# Low-temperature reduction of the helicity modulus in the lattice XY model

The helicity modulus $\Upsilon$, or phase stiffness, measures the free-energy cost of a slow spatial twist of a phase. For a complex order parameter $\psi=|\psi|e^{i\theta}$ of fixed amplitude, the gradient term of the Ginzburg-Landau functional is proportional to $(\nabla\theta)^2$. The modulus is defined by writing the free-energy cost of an imposed mean phase gradient $q$ in the same form,

$$\Delta F=\tfrac12\,\Upsilon\,q^2\,\Omega+O(q^4), \tag{1}$$

where $\Omega$ is the volume of the system. Because $F$ is a free energy, $\Upsilon$ includes the effect of thermal fluctuations of the phase about the imposed gradient.

## 1. Premises and notation

**Lattice.** The sites form a hypercubic lattice in $d$ dimensions (a chain for $d=1$, a square lattice for $d=2$, a simple cubic lattice for $d=3$) with spacing $a$. There are $L\ge3$ sites along each axis and the boundaries are periodic. The number of sites is $N=L^d$, the volume is $\Omega=Na^d$, and there are $dN$ nearest-neighbour bonds. A site is labelled by a vector $\mathbf r$ of integers. A bond $b=(\mathbf r,\mu)$ joins $\mathbf r$ to $\mathbf r+\mathbf e_\mu$, where $\mathbf e_\mu$ is the unit vector along axis $\mu$.

**Energy.** Each site carries an angle $\theta_{\mathbf r}$, defined modulo $2\pi$. The energy is that of the XY model,

$$H=-J\sum_b\cos\phi_b,\qquad \phi_{(\mathbf r,\mu)}=\theta_{\mathbf r+\mathbf e_\mu}-\theta_{\mathbf r}, \tag{2}$$

with the same coupling $J>0$ on every bond.

**Statistics.** The angles are classical variables in thermal equilibrium at temperature $T$. The partition function and free energy are

$$Z=\int\prod_{\mathbf r}\frac{d\theta_{\mathbf r}}{2\pi}\;e^{-H/k_BT},\qquad F=-k_BT\ln Z,$$

and $\langle\cdots\rangle$ is the average with the weight $e^{-H/k_BT}/Z$.

**Expansion.** The small parameter is the reduced temperature

$$\tau=\frac{k_BT}{J}.$$

Derivatives with respect to temperature are taken at fixed $J$. We expand for $\tau\to0$ at fixed $L$. A "large-lattice" result means that the limit $N\to\infty$ is then taken in each coefficient of the series.

## 2. Imposing a twist

Choose one axis, $x$, and require that the phase advance by an extra angle $\Theta$ across the sample: $\theta_{\mathbf r+L\mathbf e_x}=\theta_{\mathbf r}+\Theta$. The substitution $\theta_{\mathbf r}\to\theta_{\mathbf r}+\chi r_x$ with $\chi=\Theta/L$ shifts each integration variable by a constant, so it leaves the measure unchanged. The new angles are periodic, and the twist is shared equally among the bonds along $x$:

$$H(\chi)=-J\sum_{b\parallel x}\cos(\phi_b+\chi)-J\sum_{b\perp x}\cos\phi_b. \tag{3}$$

The first sum has $N$ terms and the second has $(d-1)N$.

Reversing all angles turns $H(\chi)$ into $H(-\chi)$, so $F(\chi)$ is even and its Taylor series starts as $F(0)+\tfrac12F''(0)\chi^2$. The imposed gradient is $q=\chi/a$. Comparison with eq. (1) gives $F''(0)\chi^2=\Upsilon\,(\chi/a)^2Na^d$, or

$$\Upsilon=\frac{a^{2-d}}{N}\,F''(0). \tag{4}$$

The modulus therefore has the dimension of energy times length to the power $2-d$. In two dimensions it is an energy and does not contain the lattice spacing.

## 3. The fluctuation formula

The integrand of $Z$ is smooth and the range of integration is finite, so we may differentiate under the integral sign. With primes for derivatives with respect to $\chi$,

$$F'=-k_BT\,\frac{Z'}{Z}=\langle H'\rangle .$$

A second derivative acts on $H'$ itself, on the Boltzmann factor and on the normalisation $1/Z$. These three contributions are, in that order,

$$F''=\langle H''\rangle-\frac{\langle H'^2\rangle}{k_BT}+\frac{\langle H'\rangle^2}{k_BT}. \tag{5}$$

Define two sums over the bonds along the twist axis,

$$C=\sum_{b\parallel x}\cos\phi_b,\qquad S=\sum_{b\parallel x}\sin\phi_b .$$

Equation (3) gives $H'=JS$ and $H''=JC$ at $\chi=0$. Reversing all angles leaves the untwisted energy unchanged and reverses the sign of $S$, so $\langle S\rangle=0$. Equations (4) and (5) then give

$$\Upsilon=\frac{a^{2-d}}{N}\left[J\langle C\rangle-\frac{J^2}{k_BT}\langle S^2\rangle\right]=Ja^{2-d}\left[\langle\cos\phi\rangle-\frac{\langle S^2\rangle}{N\tau}\right]. \tag{6}$$

The second form uses the fact that translations and exchanges of axes map any bond onto any other, so that $\langle\cos\phi_b\rangle$ has one value $\langle\cos\phi\rangle$ for all bonds. No expansion in temperature has been made so far, and both averages in eq. (6) refer to the untwisted system.

The first term is the mean curvature of the bond energy. It is the stiffness that would result if the probability distribution of the angles were held fixed while the twist is applied. The second term is the free energy recovered when the distribution adjusts to the twist. Since $\langle S^2\rangle\ge0$ and $\cos\phi\le1$, it follows that $\Upsilon\le Ja^{2-d}$ at every temperature.

## 4. Reduction to a Gaussian weight

The energy does not change when all angles are rotated together. We remove this freedom by fixing the angle at one site to zero and letting the other $N-1$ angles run from $-\pi$ to $\pi$.

Each bond has its lowest energy when its two angles agree. The lattice is connected, so $H$ has a single global minimum, at which all angles vanish and $H=-dNJ$. The quadratic part of the energy about this point is $\tfrac12J\sum_b\phi_b^2$, which is positive for every nonzero displacement of the $N-1$ free angles.

These are the conditions for Laplace's method. Outside a small fixed neighbourhood of the minimum, the energy exceeds $-dNJ$ by at least some amount $\epsilon J>0$. That region has a weight bounded by $e^{-\epsilon/\tau}$ times a power of $\tau$, and it contributes to no order of a power series in $\tau$. It includes the state $\theta_{\mathbf r}=2\pi r_x/L$, in which the phase winds once around the sample, at an excess energy $NJ[1-\cos(2\pi/L)]$.

Inside the neighbourhood we insert $\cos\phi=1-\phi^2/2+\phi^4/24-\cdots$ and obtain

$$e^{-H/k_BT}=e^{dN/\tau}\exp\left(-\frac{1}{2\tau}\sum_b\phi_b^2\right)\left[1+\frac{1}{24\tau}\sum_b\phi_b^4+\cdots\right]. \tag{7}$$

The integrals may now be extended over all real angles, which again changes them by exponentially small amounts. We write $\langle\cdots\rangle_0$ for the average with the normalised Gaussian factor of eq. (7).

The Gaussian factor makes each $\phi_b$ of order $\sqrt\tau$, which fixes the counting of orders. The quartic term in the bracket is of order $\tau$, and the omitted terms are of order $\tau^2$ and higher. The leading term of the average of any even power of the $\phi_b$ is therefore its Gaussian average, with a relative correction of order $\tau$.

## 5. Harmonic fluctuations of a bond

### Normal modes

Expand the angles in plane waves,

$$\theta_{\mathbf r}=\frac{1}{\sqrt N}\sum_{\mathbf k}\theta_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},\qquad k_\mu=\frac{2\pi n_\mu}{L},\quad n_\mu=0,\dots,L-1,$$

with $\theta_{-\mathbf k}=\theta_{\mathbf k}^*$ because the angles are real. The mode $\mathbf k=0$ is the common rotation and drops out of every $\phi_b$. The other $N-1$ modes are related to the $N-1$ free angles by a linear transformation, whose constant Jacobian cancels from averages.

Taking a difference along axis $\mu$ multiplies a mode by $e^{ik_\mu}-1$. The squared modulus of this factor, and its sum over the axes, are

$$\lambda_\mu(\mathbf k)=4\sin^2\frac{k_\mu}{2},\qquad \lambda(\mathbf k)=\sum_{\mu=1}^d\lambda_\mu(\mathbf k).$$

The plane waves are orthogonal, so $\sum_b\phi_b^2=\sum_{\mathbf k}\lambda\,|\theta_{\mathbf k}|^2$. The quadratic energy is thus a sum over independent modes, called spin waves. By the equipartition theorem each real degree of freedom holds a mean energy $k_BT/2$. A pair $\pm\mathbf k$ has two such degrees of freedom, and a mode that is its own partner has one. In both cases

$$\langle|\theta_{\mathbf k}|^2\rangle_0=\frac{\tau}{\lambda(\mathbf k)},\qquad \mathbf k\ne0. \tag{8}$$

### Bond correlations

For two bonds along $x$ whose starting sites differ by $\mathbf r$, each mode contributes its variance (8), the factor $\lambda_x$ from the two differences, and a phase factor. The imaginary parts cancel between $\mathbf k$ and $-\mathbf k$, leaving

$$\langle\phi_{(\mathbf r,x)}\,\phi_{(\mathbf 0,x)}\rangle_0=\tau\,g(\mathbf r),\qquad g(\mathbf r)=\frac1N\sum_{\mathbf k\ne0}\frac{\lambda_x}{\lambda}\cos(\mathbf k\cdot\mathbf r). \tag{9}$$

The variance of one bond is $\tau p$, where $p=g(\mathbf 0)$. Symmetry gives $p$ without any integration. The set of wave vectors is unchanged by an exchange of axes, so the sum $\sum_{\mathbf k\ne0}\lambda_\mu/\lambda$ has the same value for each of the $d$ axes. Adding these $d$ equal sums gives $\sum_{\mathbf k\ne0}1=N-1$. Hence

$$\langle\phi_b^2\rangle_0=p\,\tau,\qquad p=\frac{N-1}{dN}. \tag{10}$$

In terms of energy, eq. (10) says that the thermal energy $(N-1)k_BT/2$ of the modes is shared equally among $dN$ bonds, each of which holds $\tfrac12J\langle\phi_b^2\rangle_0$.

### A sum rule

Along one closed row of the lattice, every angle enters the sum of the differences $\phi_b$ once with a plus sign and once with a minus sign. Summing over all rows along $x$ gives

$$\sum_{b\parallel x}\phi_b=0,\qquad\text{and therefore}\qquad\sum_{\mathbf r}g(\mathbf r)=0. \tag{11}$$

The second relation follows on multiplying the first by $\phi_{(\mathbf 0,x)}$ and averaging.

## 6. The first-order reduction

We now evaluate the two terms of eq. (6). For the first, the expansion of the cosine and eq. (10) give

$$\langle\cos\phi\rangle=1-\tfrac12\langle\phi^2\rangle_0+O(\tau^2)=1-\frac{p\,\tau}{2}+O(\tau^2). \tag{12}$$

The second term carries a factor $1/\tau$, so a part of $S$ linear in the angles would contribute at order $\tau^0$. The sum rule (11) removes that part:

$$S=\sum_{b\parallel x}\left(\phi_b-\frac{\phi_b^3}{6}+\cdots\right)=-\frac16\sum_{b\parallel x}\phi_b^3+\cdots. \tag{13}$$

Thus $S$ is of order $\tau^{3/2}$, its mean square is of order $\tau^3$, and $\langle S^2\rangle/(N\tau)$ is of order $\tau^2$. The whole first-order correction comes from eq. (12):

$$\Upsilon=Ja^{2-d}\left[1-\left(1-\frac1N\right)\frac{k_BT}{2dJ}+O(\tau^2)\right]. \tag{14}$$

For a large lattice this becomes

$$\boxed{\;\Upsilon=Ja^{2-d}\left[1-\frac{k_BT}{2dJ}+O(\tau^2)\right]\;} \tag{15}$$

The fractional reduction is $k_BT/4J$ on the square lattice and $k_BT/6J$ on the simple cubic lattice. The absolute reduction, $a^{2-d}k_BT/2d$, is independent of $J$ at this order.

## 7. The reduction as an entropy of the modes

The same coefficient follows from the free energy of the spin waves in the twisted state. For a bond along $x$,

$$-J\cos(\phi+\chi)=-J\cos\chi+J\phi\sin\chi+\tfrac12J\phi^2\cos\chi+O(\phi^3).$$

The terms linear in $\phi$ add up to zero by eq. (11), so the uniformly twisted state is stationary. For sufficiently small $\chi$ it remains the global minimum, by continuity from the nondegenerate minimum at $\chi=0$.

The twist changes the spring constant of the bonds along $x$ from $J$ to $J\cos\chi$. In the energy of each mode, $\lambda$ is therefore replaced by $\lambda-(1-\cos\chi)\lambda_x$. Each Gaussian integral is proportional to the inverse square root of this quantity, which gives

$$F(\chi)=F_0-NJ\cos\chi+\frac{k_BT}{2}\sum_{\mathbf k\ne0}\ln\left[\lambda-(1-\cos\chi)\lambda_x\right]+O(J\tau^2), \tag{16}$$

where $F_0$ does not depend on $\chi$. At $\chi=0$ the second derivative of each logarithm is $-\lambda_x/\lambda$, and these terms add up to $-Np$. Hence $F''(0)=NJ-\tfrac12Np\,k_BT$, and eq. (4) reproduces eq. (14).

To order $\chi^2$, the twist raises the energy by $\tfrac12NJ\chi^2$. It also softens the modes, which widens their thermal distributions and raises the entropy by $\tfrac14Npk_B\chi^2$. This gain of entropy is the first-order reduction of the stiffness.

The softening requires a bond energy whose curvature depends on $\phi$. If the bond energy were the parabola $\tfrac12J\phi^2$ with unbounded real angles, eq. (11) would give $H(\chi)=H(0)+\tfrac12NJ\chi^2$ for every configuration, and $\Upsilon$ would equal $Ja^{2-d}$ at every temperature. In eq. (15) the harmonic modes set the size of the fluctuations, and the quartic term of the cosine converts them into a loss of stiffness.

## 8. The second-order term

Both terms of eq. (6) contribute at order $\tau^2$. To evaluate them we use Wick's theorem: the average of a product of jointly Gaussian variables of zero mean is the sum, over all ways of pairing the factors, of the products of the pair averages.

### The cosine term

Four equal factors can be paired in three ways, so $\langle\phi_b^4\rangle_0=3p^2\tau^2$. The Gaussian integral over $N-1$ variables in eq. (7) is proportional to $\tau^{(N-1)/2}$, and the average of the bracket is $1+dN\,p^2\tau/8+O(\tau^2)$. Taking the logarithm,

$$\ln Z=\frac{dN}{\tau}+\frac{N-1}{2}\ln\tau+\text{const}+\frac{dN\,p^2}{8}\,\tau+O(\tau^2). \tag{17}$$

The Boltzmann factor is $\exp(\tau^{-1}\sum_b\cos\phi_b)$, so $dN\langle\cos\phi\rangle=-\tau^2\,\partial\ln Z/\partial\tau$. Laplace's method gives $\langle\cos\phi\rangle$ a power series of its own, and integrating that series must return eq. (17). We may therefore differentiate term by term:

$$\langle\cos\phi\rangle=1-\frac{p\,\tau}{2}-\frac{p^2\tau^2}{8}+O(\tau^3). \tag{18}$$

### The sine term

By eq. (13) we need $\langle\phi_b^3\phi_{b'}^3\rangle_0$ for two bonds along $x$ separated by $\mathbf r$. Six factors have 15 pairings. In 9 of them, one pair links the two bonds and the remaining factors pair up on their own bonds. In the other 6, all three pairs link the two bonds. Thus

$$\langle\phi_b^3\phi_{b'}^3\rangle_0=\tau^3\left[9p^2g(\mathbf r)+6g(\mathbf r)^3\right].$$

The double sum over $b$ and $b'$ equals $N$ times a sum over $\mathbf r$. The term linear in $g$ sums to zero by eq. (11). With the factor $1/36$ from squaring eq. (13),

$$\frac{\langle S^2\rangle}{N\tau}=\frac{s}{6}\,\tau^2+O(\tau^3),\qquad s=\sum_{\mathbf r}g(\mathbf r)^3. \tag{19}$$

Substituting eqs. (18) and (19) into eq. (6) gives

$$\Upsilon=Ja^{2-d}\left[1-\frac p2\,\tau-\left(\frac{p^2}{8}+\frac s6\right)\tau^2+O(\tau^3)\right]. \tag{20}$$

### The square lattice

For $d=2$ the sum $s$ can be reduced by symmetry. Write

$$\frac{\lambda_x}{\lambda}=\frac12+v(\mathbf k),\qquad v=\frac{\lambda_x-\lambda_y}{2\lambda}.$$

The function $v$ obeys $|v|\le\tfrac12$ and changes sign when $k_x$ and $k_y$ are exchanged. Equation (9) splits accordingly into $g=u+h$, with

$$u(\mathbf r)=\frac12\left(\delta_{\mathbf r,\mathbf 0}-\frac1N\right),\qquad h(\mathbf r)=\frac1N\sum_{\mathbf k\ne0}v(\mathbf k)\cos(\mathbf k\cdot\mathbf r),$$

where $\delta_{\mathbf r,\mathbf 0}$ is 1 at the origin and 0 elsewhere.

Under exchange of $r_x$ and $r_y$, $u$ is unchanged and $h$ changes sign. In particular $h(\mathbf 0)=0$. The terms of $(u+h)^3$ that are odd in $h$ cancel in the sum over sites, which leaves $s=\sum u^3+3\sum uh^2$. The first sum has one term from the origin and $N-1$ equal terms from the other sites. In the second, $u=-1/2N$ wherever $h$ is nonzero. The result is

$$s=\frac18\left(1-\frac1N\right)\left(1-\frac2N\right)-\frac{3}{2N}\sum_{\mathbf r}h^2. \tag{21}$$

Parseval's theorem gives $\sum_{\mathbf r}h^2=N^{-1}\sum_{\mathbf k\ne0}v^2\le\tfrac14$, so that $0\le\tfrac18-s\le3/(4N)$.

For a large lattice, therefore, $p\to\tfrac12$ and $s\to\tfrac18$. The cosine term contributes $1/32$ to the second-order coefficient and the sine term contributes $1/48$:

$$\frac{\Upsilon}{J}=1-\frac{\tau}{4}-\frac{5\tau^2}{96}+O(\tau^3)\qquad(d=2). \tag{22}$$

The ratio of the second-order term to the first-order term is $5\tau/24$.

At finite $N$, the coefficient $p/2$ falls short of its limit by $1/(4N)$, the coefficient $p^2/8$ by at most $1/(16N)$, and $s/6$ by at most $1/(8N)$. The quadratic polynomials in eqs. (20) and (22) thus differ by at most

$$\Delta_N=\frac1N\left(\frac{\tau}{4}+\frac{3\tau^2}{16}\right). \tag{23}$$

## 9. Range of validity

Equation (6) holds at every temperature for classical angles in equilibrium with the energy (2) on a periodic hypercubic lattice. Equations (14) and (20) are asymptotic expansions for $\tau\to0$ at fixed $L$. Equations (15) and (22) contain the large-lattice limits of their coefficients.

The order of the two limits is part of the premises, as the case $d=1$ shows. For a ring of $L$ sites, expand each bond factor as a Fourier series, $e^{\cos\phi/\tau}=\sum_nI_n(1/\tau)\,e^{in\phi}$, where $I_n$ is the modified Bessel function and $n$ runs over all integers. Integration over an angle forces the two bonds that meet there to carry the same $n$. This leaves $Z(\chi)=\sum_nI_n^L\,e^{inL\chi}$, and eq. (4) gives

$$\frac{\Upsilon}{Ja}=\tau L\,\frac{\sum_nn^2I_n(1/\tau)^L}{\sum_nI_n(1/\tau)^L}. \tag{24}$$

At fixed $L$ and small $\tau$, this expression has the expansion (20). At fixed $\tau$, the inequalities $I_0>I_1\ge I_n$ for $n\ge1$ bound it by a constant times $L\,(I_1/I_0)^{L-1}$, which tends to zero as $L\to\infty$. In one dimension, eq. (15) therefore describes a long ring for which the low-temperature limit is taken first.

The stiffness of a ring stays close to the first-order line at low temperature and then falls far below it, and the longer the ring, the lower the temperature at which it falls. The figure shows the exact $\Upsilon/Ja$ of eq. (24) against $\tau$ for rings of 8, 16 and 32 sites, together with the line $1-\tau/2$ that eq. (15) gives for $d=1$.

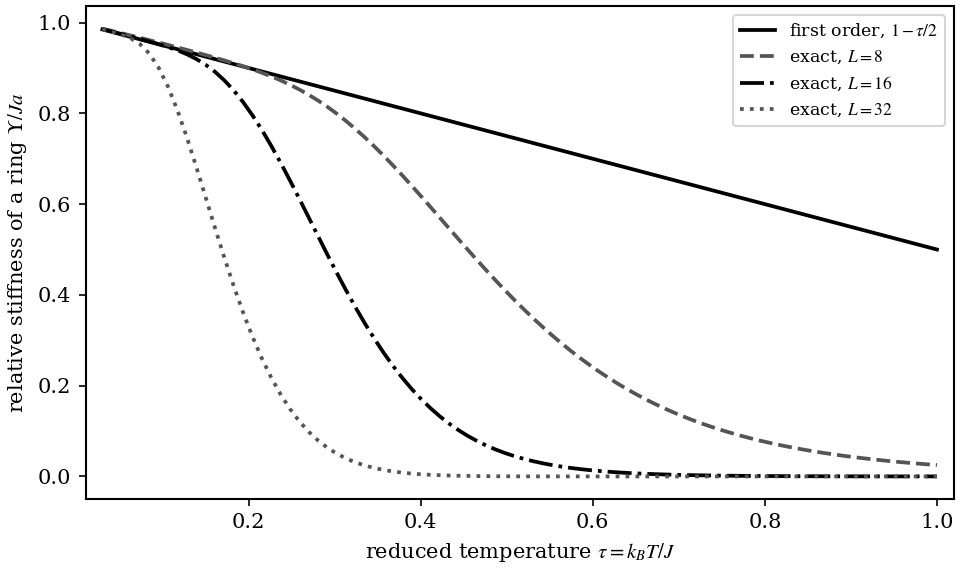

## 10. Numerical illustration: a Nb-Cu-Nb proximity junction array

### The model

Consider a model of a square array of niobium islands joined by copper links. We assume that each island is superconducting and is described by one classical phase $\theta_{\mathbf r}$. We also assume that each Nb-Cu-Nb junction carries the supercurrent $I_c\sin\phi$, with the same critical current $I_c$ for all junctions. Charging energies, the applied magnetic field and the field of the currents are set to zero, and the boundaries are periodic.

The Josephson relation gives the voltage across a junction as $U=(\hbar/2e)\dot\phi$, where $e$ is the elementary charge and the dot is a time derivative. The work done on the junction is the time integral of current times voltage, which equals $-(\hbar I_c/2e)\cos\phi$ plus a constant. The array therefore has the energy (2) with $d=2$ and

$$J=\frac{\hbar I_c}{2e}.$$

### From stiffness to inductance

Under a twist, the mean current in one bond along $x$ is $I_c\langle\sin(\phi+\chi)\rangle=(2e/\hbar)F'(\chi)/N$. By eq. (4) this equals $(2e/\hbar)\Upsilon\chi$ to first order in $\chi$. The $L$ parallel rows together carry $I_{\rm tot}=(2e/\hbar)\Upsilon\Theta$, since $\Theta=L\chi$.

Let the twist change slowly enough for the phases to stay in equilibrium. The voltage across the array is then $(\hbar/2e)\dot\Theta=\mathcal L\,\dot I_{\rm tot}$, where the inductance per square is

$$\mathcal L=\left(\frac{\hbar}{2e}\right)^2\frac1\Upsilon=\mathcal L_0\,\frac{J}{\Upsilon},\qquad \mathcal L_0=\frac{\hbar}{2eI_c}. \tag{25}$$

Here $\mathcal L_0$ is the value without phase fluctuations, at the same $I_c$.

### Numbers

Take a temperature of 4 K, an assumed critical current of 1 µA at that temperature, and an assumed size of 100 islands along each side. The results belong to the model with these assumed parameters, and they use eq. (22) truncated after the $\tau^2$ term.

| Quantity | Formula | Value |
|---|---|---|
| Coupling energy | $J=\hbar I_c/2e$ | 2.05 meV |
| Coupling as a temperature | $J/k_B$ | 23.8 K |
| Reduced temperature | $\tau=k_BT/J$ | 0.168 |
| Harmonic root-mean-square phase difference of a junction | $\sqrt{p\tau}$ | 0.290 rad |
| First-order reduction | $\tau/4$ | 4.20 % |
| Second-order reduction | $5\tau^2/96$ | 0.147 % |
| Relative stiffness | $\Upsilon/J$ | 0.9566 |
| Helicity modulus | $\Upsilon$ | 1.96 meV |
| Inductance per square without fluctuations | $\mathcal L_0$ | 329 pH |
| Inductance per square with fluctuations | $\mathcal L$ | 344 pH |

The second-order term is 3.5 % of the first-order term. The finite-size bound (23) on $\Upsilon/J$ is 4.7 × 10⁻⁶, which is smaller than both. Thermal phase fluctuations raise the inductance of the model array by 4.54 %.

If this inductance is converted to a critical current with the fluctuation-free formula, the result is the apparent value $I_{\rm app}=\hbar/(2e\mathcal L)=I_c\Upsilon/J$, here 957 nA. It lies 43.4 nA below the critical current of the junctions. Of this deficit, the first-order term of eq. (15) accounts for $I_c\tau/4=ek_BT/2\hbar$, which is independent of $I_c$ and equals 42.0 nA at 4 K.